# Noise bias of the Zernike decomposition of wafer variance

## The map, the sites and the estimate

A wafer map $f(\rho,\theta)$ gives a quantity such as sheet resistance at each point of a disk, with the radius scaled so that the edge lies at $\rho=1$. Its area mean and area variance are

$$\langle f\rangle=\frac1\pi\int_0^{2\pi}\!\int_0^1 f\,\rho\,d\rho\,d\theta,\qquad V=\langle f^2\rangle-\langle f\rangle^2 .$$

Take $p\ge2$ Zernike terms $Z_0,\dots,Z_{p-1}$, normalised so that $\langle Z_jZ_k\rangle=\delta_{jk}$. The constant $Z_0=1$ is called the piston, and the other $q=p-1$ terms are the non-piston terms. In the numbering used here the first six are:

| $j$ | $Z_j$ | Shape |
|---|---|---|
| 0 | $1$ | piston |
| 1 | $2\rho\cos\theta$ | tilt |
| 2 | $2\rho\sin\theta$ | tilt |
| 3 | $\sqrt3\,(2\rho^2-1)$ | bowl |
| 4 | $\sqrt6\,\rho^2\cos2\theta$ | saddle |
| 5 | $\sqrt6\,\rho^2\sin2\theta$ | saddle |

Suppose that the map is a combination of the chosen terms, $f=\sum_j a_jZ_j$, with fixed coefficients.

> **Predict.** Which coefficients enter $V$, and do products of different coefficients appear?

Since $Z_0=1$, orthonormality gives $\langle f\rangle=\langle fZ_0\rangle=a_0$. It also removes all mixed products from the mean square, so $\langle f^2\rangle=\sum_j a_j^2$. Subtracting the squared mean leaves

$$V=\sum_{j=1}^{q}a_j^2 . \tag{1}$$

Now read the map at $n$ fixed sites $(\rho_i,\theta_i)$. With a prime denoting the transpose, the readings form the column vector

$$\mathbf y=X\mathbf a+\mathbf e,\qquad X_{ij}=Z_j(\rho_i,\theta_i).$$

The $n\times p$ matrix $X$ is taken to have rank $p$, which requires $n\ge p$. The errors $e_i$ have zero mean and equal variance $\sigma_e^2>0$, and they are uncorrelated. The symbol $\mathrm E$ denotes an average over these errors, as distinct from the area mean $\langle\cdot\rangle$.

The least-squares coefficients $\hat a_j$ minimise $|\mathbf y-X\hat{\mathbf a}|^2$. Putting them into (1) gives the estimate

$$\hat V=\sum_{j=1}^{q}\hat a_j^2 ,$$

and its bias is $\mathrm E\hat V-V$.

> **Predict.** If the wafer is flat, so that $V=0$, can $\hat V$ average to zero?

It cannot. A sum of squares is non-negative, so errors of opposite sign do not cancel in it. Any noise that reaches a non-piston coefficient makes the average positive.

## Route 1: propagate the second moments

### Step 1. Write the fit as a linear map

Setting the gradient of the squared residual to zero gives the normal equations $X'X\hat{\mathbf a}=X'\mathbf y$. Full rank makes $X'X$ positive definite, so we may define

$$C=(X'X)^{-1},\qquad L=CX'.$$

Then $\hat{\mathbf a}=L\mathbf y$. Because $LX$ is the identity,

$$\hat{\mathbf a}=\mathbf a+L\mathbf e . \tag{2}$$

The errors have zero mean, so each coefficient is unbiased: $\mathrm E\hat{\mathbf a}=\mathbf a$.

### Step 2. Square

Let $P=\mathrm{diag}(0,1,\dots,1)$ be the $p\times p$ matrix that deletes the piston. Then $V=\mathbf a'P\mathbf a$ and $\hat V=\hat{\mathbf a}'P\hat{\mathbf a}$.

> **Predict.** Inserting (2) produces three terms. Which of them contains the noise and survives the average?

The expansion is

$$\hat V=V+2\,\mathbf a'PL\mathbf e+\mathbf e'L'PL\,\mathbf e . \tag{3}$$

The middle term is linear in the errors and averages to zero. The last term is quadratic in the errors and survives. It does not contain $\mathbf a$, so the bias is the same for a flat wafer and a strongly bowed one.

### Step 3. Average the quadratic term

For any fixed $n\times n$ matrix $B$, the premise $\mathrm E[e_ie_l]=\sigma_e^2\delta_{il}$ gives

$$\mathrm E[\mathbf e'B\mathbf e]=\sum_{i,l}B_{il}\,\mathrm E[e_ie_l]=\sigma_e^2\,\mathrm{tr}\,B . \tag{4}$$

> **Predict.** Here $B=L'PL$ has one row for each site. How can its trace be reduced to that of a $p\times p$ matrix?

A trace is unchanged by a cyclic permutation of the factors, so $\mathrm{tr}(L'PL)=\mathrm{tr}(PLL')$. Moreover $LL'=CX'XC=C$. Multiplication by $P$ deletes the piston entry from the diagonal of $C$, and therefore

$$\boxed{\;\mathrm E\hat V=V+\sigma_e^2\,T,\qquad T=\sum_{j=1}^{q}\big[(X'X)^{-1}\big]_{jj}\;} \tag{5}$$

The factor $T$ is the trace of the non-piston block of $(X'X)^{-1}$. The diagonal entries of a positive definite matrix are positive, so $T>0$ and the estimate overstates $V$ on average. The sites and the terms fix $T$ before any reading is taken.

### Step 4. Let the sites imitate the area

> **Predict.** What does $X'X$ become if averages over the sites reproduce averages over the disk?

The entry $(X'X)_{jk}/n$ is the site average of $Z_jZ_k$. If each such average equals the area mean $\delta_{jk}$, then $X'X=nI$. Each of the $q$ diagonal entries in (5) is then $1/n$, and

$$\mathrm E\hat V-V=\frac{(p-1)\,\sigma_e^2}{n}. \tag{6}$$

## Route 2: independent modes and a generating function

For this route take the errors to be independent and normally distributed. The method is to split the fit into one-dimensional problems and calculate the Laplace transform of the distribution of $\hat V$, without using (2) to (6).

### Step 1. Remove the piston by centring

Write $X=[\mathbf 1\;\;F]$, where $\mathbf 1$ is a column of ones and $F$ holds the $q$ non-piston columns. Let $\mathbf b=(a_1,\dots,a_q)'$, and let $\mathbf m=F'\mathbf 1/n$ hold the site averages of the non-piston terms. The centred matrix $W=F-\mathbf 1\mathbf m'$ satisfies $W'\mathbf 1=0$, and the noise-free readings are

$$X\mathbf a=\mu\mathbf 1+W\mathbf b,\qquad \mu=a_0+\mathbf m'\mathbf b .$$

Fitting $\mu$ and $\mathbf b$ is equivalent to fitting $a_0$ and $\mathbf b$, because each pair determines the other.

The $q\times q$ scatter matrix $S=W'W$ is positive definite. Indeed, $W\mathbf b=0$ with nonzero $\mathbf b$ would make $F\mathbf b$ a multiple of $\mathbf 1$, contrary to the full rank of $X$. By the spectral theorem, $S$ has orthonormal eigenvectors $\mathbf u_k$ with eigenvalues $\lambda_k>0$, for $k=1,\dots,q$.

> **Predict.** Replace the Zernike coefficients by the mode amplitudes $c_k=\mathbf u_k'\mathbf b$. Does the area variance change its form?

An orthogonal change of basis preserves length, so $V=|\mathbf b|^2=\sum_k c_k^2$. In the same way $\hat V=\sum_k\hat c_k^2$.

### Step 2. Decouple the fit

Define the site patterns

$$\mathbf w_0=\frac{\mathbf 1}{\sqrt n},\qquad \mathbf w_k=\frac{W\mathbf u_k}{\sqrt{\lambda_k}}\quad(k=1,\dots,q).$$

They are orthonormal, since $\mathbf u_k'S\mathbf u_l=\lambda_k\delta_{kl}$ and $W'\mathbf 1=0$. Add $n-p$ further vectors to complete an orthonormal basis, and call the components of the readings $\eta_k=\mathbf w_k'\mathbf y$.

In this basis the noise-free readings have the component $\sqrt n\,\mu$ along $\mathbf w_0$, the components $\sqrt{\lambda_k}\,c_k$ along the next $q$ vectors, and none along the rest. The squared residual of a fit is thus

$$(\eta_0-\sqrt n\,\hat\mu)^2+\sum_{k=1}^{q}\big(\eta_k-\sqrt{\lambda_k}\,\hat c_k\big)^2+\sum_{k=p}^{n-1}\eta_k^2 .$$

Each unknown occurs in a single square, so the minimum lies at $\hat c_k=\eta_k/\sqrt{\lambda_k}$. Separating signal from noise in $\eta_k$ gives

$$\hat c_k=c_k+\tau_kg_k,\qquad \tau_k=\frac{\sigma_e}{\sqrt{\lambda_k}},\qquad g_k=\frac{\mathbf w_k'\mathbf e}{\sigma_e}.$$

> **Predict.** All the $g_k$ are built from the same errors. Are they independent?

They are. The joint density of the errors is proportional to $\exp(-|\mathbf e|^2/2\sigma_e^2)$. An orthogonal change of variables preserves both length and volume, so the density becomes proportional to $\prod_k\exp(-g_k^2/2)$. The $g_k$ are independent standard normal variables.

### Step 3. Do one Gaussian integral

For $t\ge0$ define $M(t)=\mathrm E\exp(-t\hat V)$. Independence makes $M$ a product with one factor for each mode. Drop the mode index for the moment, put $D=1+2t\tau^2$, and complete the square:

$$\frac{g^2}{2}+t(c+\tau g)^2=\frac D2\Big(g+\frac{2tc\tau}{D}\Big)^2+\frac{tc^2}{D}.$$

The shifted Gaussian integrates to $\sqrt{2\pi/D}$, so

$$\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-g^2/2-t(c+\tau g)^2}\,dg=\frac{e^{-tc^2/D}}{\sqrt D}.$$

Taking the logarithm of the product over modes gives

$$\ln M(t)=-\sum_{k=1}^{q}\left[\frac12\ln(1+2t\tau_k^2)+\frac{t\,c_k^2}{1+2t\tau_k^2}\right]. \tag{7}$$

### Step 4. Read off the mean and the variance

A polynomial in normal variables has finite moments of all orders. The definition of $M$ therefore gives the cumulant expansion

$$\ln M=-t\,\mathrm E\hat V+\tfrac12t^2\,\mathrm{Var}\,\hat V+O(t^3).$$

> **Predict.** Which of the two terms in the bracket of (7) supplies the bias?

The logarithm does, as it remains when all the $c_k$ vanish. Expanding both terms,

$$\ln M=-t\sum_k(c_k^2+\tau_k^2)+t^2\sum_k(\tau_k^4+2c_k^2\tau_k^2)+O(t^3).$$

Comparison of coefficients yields

$$\mathrm E\hat V=V+\sigma_e^2\sum_{k=1}^{q}\frac1{\lambda_k}, \tag{8}$$

$$\mathrm{Var}\,\hat V=\sum_{k=1}^{q}\left(\frac{2\sigma_e^4}{\lambda_k^2}+\frac{4\sigma_e^2c_k^2}{\lambda_k}\right). \tag{9}$$

The scatter of $\hat V$ depends on the true map, although its bias does not.

### Step 5. Identify the sum

The sum in (8) is $\mathrm{tr}\,S^{-1}$.

> **Predict.** Is the non-piston block of $(X'X)^{-1}$ equal to $(F'F)^{-1}$ or to $S^{-1}$?

From $F=W+\mathbf 1\mathbf m'$ it follows that $F'F=S+n\mathbf m\mathbf m'$. Hence

$$X'X=\begin{pmatrix}n&n\mathbf m'\\ n\mathbf m&S+n\mathbf m\mathbf m'\end{pmatrix},\qquad (X'X)^{-1}=\begin{pmatrix}1/n+\mathbf m'S^{-1}\mathbf m&-\mathbf m'S^{-1}\\ -S^{-1}\mathbf m&S^{-1}\end{pmatrix},$$

as multiplying the two matrices confirms. The block is $S^{-1}$. Thus $\sum_k1/\lambda_k=T$, and (8) is the result (5). Deleting the piston column before inverting would give $(F'F)^{-1}$, which differs from $S^{-1}$ unless $\mathbf m=0$.

### Step 6. Say what near-uniform means

The matrix $S/n$ is the covariance matrix of the non-piston terms over the sites, and its counterpart over the area is the identity. Call the sites near-uniform to within $\delta<1$ if $|\lambda_k/n-1|\le\delta$ for every $k$. Each $1/\lambda_k$ then lies between $1/[n(1+\delta)]$ and $1/[n(1-\delta)]$, so

$$\frac{p-1}{n(1+\delta)}\le T\le\frac{p-1}{n(1-\delta)} . \tag{10}$$

As $\delta\to0$ both bounds tend to $(p-1)/n$, which recovers (6).

## Six terms on thirteen sites

### The layout

Place one site at the centre, four on a ring of radius $r_1$ at multiples of $\pi/2$, and eight on a ring of radius $r_2$ at multiples of $\pi/4$. Fit the six terms of the table.

> **Predict.** Do the two saddle terms receive the same amount of noise?

On a ring of $N$ equally spaced sites starting at $\theta=0$, the sum of $\sin l\theta$ vanishes for integer $l$. The sum of $\cos l\theta$ is $N$ when $l$ is a multiple of $N$, and zero otherwise. A product of two different non-piston terms contains sines, or cosines with $l=1,2,3$, and it vanishes at the centre. All such products sum to zero, as do the tilts and saddles themselves. So $S$ is diagonal, and the modes are the Zernike terms.

For the tilts, $\cos^2\theta$ and $\sin^2\theta$ each sum to half the number of sites on a ring. For the saddles, $\cos^22\theta$ sums to 4 on each ring, whereas $\sin^22\theta$ sums to 0 on the inner ring and to 4 on the outer. This gives

$$\lambda_1=\lambda_2=8r_1^2+16r_2^2,\qquad \lambda_4=24(r_1^4+r_2^4),\qquad \lambda_5=24r_2^4 .$$

The inner sites lie on the zeros of $Z_5$, so $\hat a_5$ is noisier than $\hat a_4$. The bowl column needs centring:

$$\lambda_3=12\left[\sum_i\rho_i^4-\frac1{13}\Big(\sum_i\rho_i^2\Big)^2\right]=\frac{48}{13}\big(9r_1^4-16r_1^2r_2^2+10r_2^4\big).$$

For $r_1$ = 0.5 and $r_2$ = 0.85, each tilt has the eigenvalue 13.6, the bowl has 10.7, and the saddles have 14.0 and 12.5. Their reciprocals add to $T$ = 0.392, compared with $5/13$ = 0.385. The largest relative departure of an eigenvalue from 13 is $\delta$ = 0.178, for which (10) confines $T$ between 0.326 and 0.468.

### A model sheet-resistance map

Consider a model of a boron-implanted silicon wafer, with sheet resistances given in Ω (per square). Its assumed mean is $a_0$ = 500 Ω. The assumed coefficients $a_1$ to $a_5$ are 1.0, −0.5, 1.5, 0.5 and 0.5 Ω, and the assumed noise is $\sigma_e$ = 2 Ω. The results below belong to this model.

Equation (1) gives $V$ = 4 Ω². The bias is 1.57 Ω², or 39.2 % of $V$, so the estimate averages 5.57 Ω². The true relative non-uniformity $\sqrt V/a_0$ is 0.400 %, whereas $(\mathrm E\hat V)^{1/2}/a_0$ is 0.472 %.

> **Predict.** Keep all thirteen sites but multiply both radii by 0.7. Does the bias stay near $5\sigma_e^2/13$?

It does not. The tilt eigenvalues scale as the square of the factor and the other three as its fourth power, which raises $T$ to more than three times $5/13$. Moving the outer ring toward the edge instead brings $T$ below $5/13$, so (6) is not a lower bound.

How does the bias depend on where the outer ring sits? The plot shows $T$, and its parts from the tilts, the bowl and the saddles, against $r_2$ with $r_1$ = 0.5 held fixed. The total falls through $5/13$ just beyond the original radius $r_2$ = 0.85, and it rises steeply as the outer ring approaches the inner one, with the bowl part growing fastest.

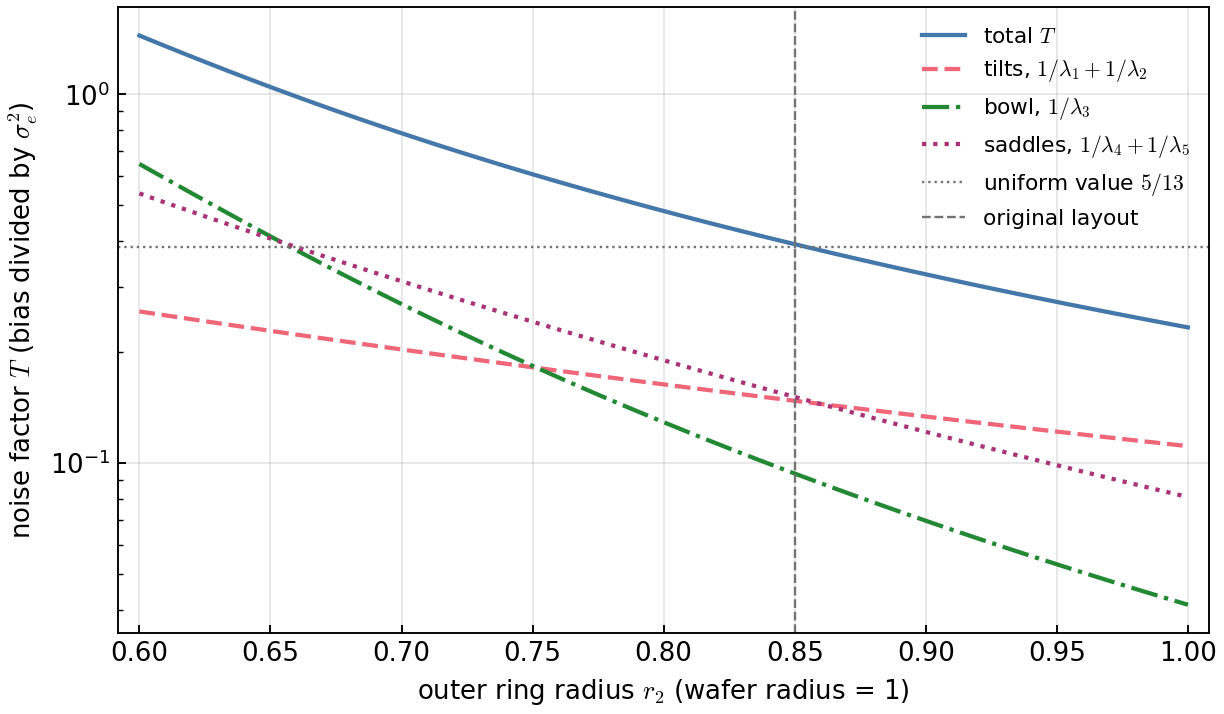

| Layout | $r_1$ | $r_2$ | $T$ | Bias (Ω²) |
|---|---|---|---|---|
| Original | 0.5 | 0.85 | 0.392 | 1.57 |
| Contracted | 0.350 | 0.595 | 1.32 | 5.28 |
| Outer ring moved out | 0.5 | 0.95 | 0.273 | 1.09 |

> **Predict.** Return to the original layout and average $\hat V$ over $K$ independent measurements of the same map. Does the bias shrink?

It does not, since each estimate has the same expectation. With normal errors, (9) gives a single estimate a standard deviation of 2.54 Ω², which is larger than the bias. Averaging divides this by $\sqrt K$, so the bias exceeds the standard deviation of the average from $K$ = 3 onward. Averaging the readings at each site before fitting replaces $\sigma_e^2$ by $\sigma_e^2/K$, and that does divide the bias by $K$.

### Removing the bias

For $n>p$ the residual vector is $(I-XL)\mathbf e$. The matrix $I-XL$ is symmetric and equal to its own square, and its trace is $n-\mathrm{tr}(LX)=n-p$. By (4), the squared residual averages to $(n-p)\sigma_e^2$. Therefore

$$\hat V_{\mathrm c}=\hat V-s^2T,\qquad s^2=\frac{|\mathbf y-X\hat{\mathbf a}|^2}{n-p},$$

is an unbiased estimate of $V$. In the example, $s^2$ has seven degrees of freedom. A single value of $\hat V_{\mathrm c}$ is negative when $s^2T$ exceeds $\hat V$. Replacing negative values by zero raises the mean and so restores a positive bias.

## What each route assumes

### Premises they share

Both routes need terms that are orthonormal over the same disk on which $V$ is defined, since (1) rests on that. Both use an unweighted least-squares fit of full rank, with additive errors of zero mean. Both take the sites and terms to be fixed independently of the readings, so that $L$, or the patterns $\mathbf w_k$, are constants in the average. Both also take the map to lie in the span of the fitted terms.

> **Predict.** If the map contains a term that the fit omits, must $\hat V$ still overstate the variance on average?

Add a part $h$ that is orthogonal over the disk to all the fitted terms, and let $\mathbf h$ hold its values at the sites. The true variance becomes $V+\langle h^2\rangle$. Equation (2) gains the fixed term $L\mathbf h$, so

$$\mathrm E\hat V=|P(\mathbf a+L\mathbf h)|^2+\sigma_e^2T .$$

The noise term is unchanged, but the first term need not equal the true variance. In the model, take $h=d\sqrt5\,(6\rho^4-6\rho^2+1)$, for which $\langle h^2\rangle=d^2$, with an assumed $d$ = 1 Ω. As $h$ has no angular dependence, it leaves the fitted tilts and saddles alone. On the original layout it shifts the fitted bowl by $\sum_iW_{i3}h_i/\lambda_3$ = −0.516 Ω. The estimate now averages 4.29 Ω², below the true variance of 5 Ω².

### Route 1: two moments of the errors

Route 1 uses the mean and covariance of the errors, with no premise on their independence or on the shape of their distribution. For a general covariance matrix $\Sigma$, the sum in (4) becomes $\mathrm{tr}(B\Sigma)$, and the bias is $\mathrm{tr}(PL\Sigma L')$.

> **Predict.** Does a random offset common to all sites add to the bias?

It does not. The vector $\mathbf 1$ is the first column of $X$, so $L\mathbf 1=(1,0,\dots,0)'$ and $PL\mathbf 1=0$. A common offset goes wholly into the piston.

The premises of Route 1 do not fix the variance of $\hat V$, because the square of (3) contains third and fourth moments of the errors.

### Route 2: independent normal errors

Route 2 uses the normal law twice: to make the mode errors independent, and to evaluate their integrals. In return it gives the Laplace transform (7), which determines the whole distribution of $\hat V$.

> **Predict.** If the errors are independent but not normal, which of (8) and (9) survives?

Equation (8) survives, because Route 1 proves it without normality. Equation (9) can fail. Take a flat wafer, fit the piston and one tilt to two sites, and let each error be $\pm\sigma_e$ independently with equal probability. Then $g_1^2=(e_1-e_2)^2/2\sigma_e^2$ is 0 or 2 with equal probability. The estimate $\hat V=\tau_1^2g_1^2$ has mean $\tau_1^2$, as (8) requires, but its variance is $\tau_1^4$, half the value that (9) gives for normal errors.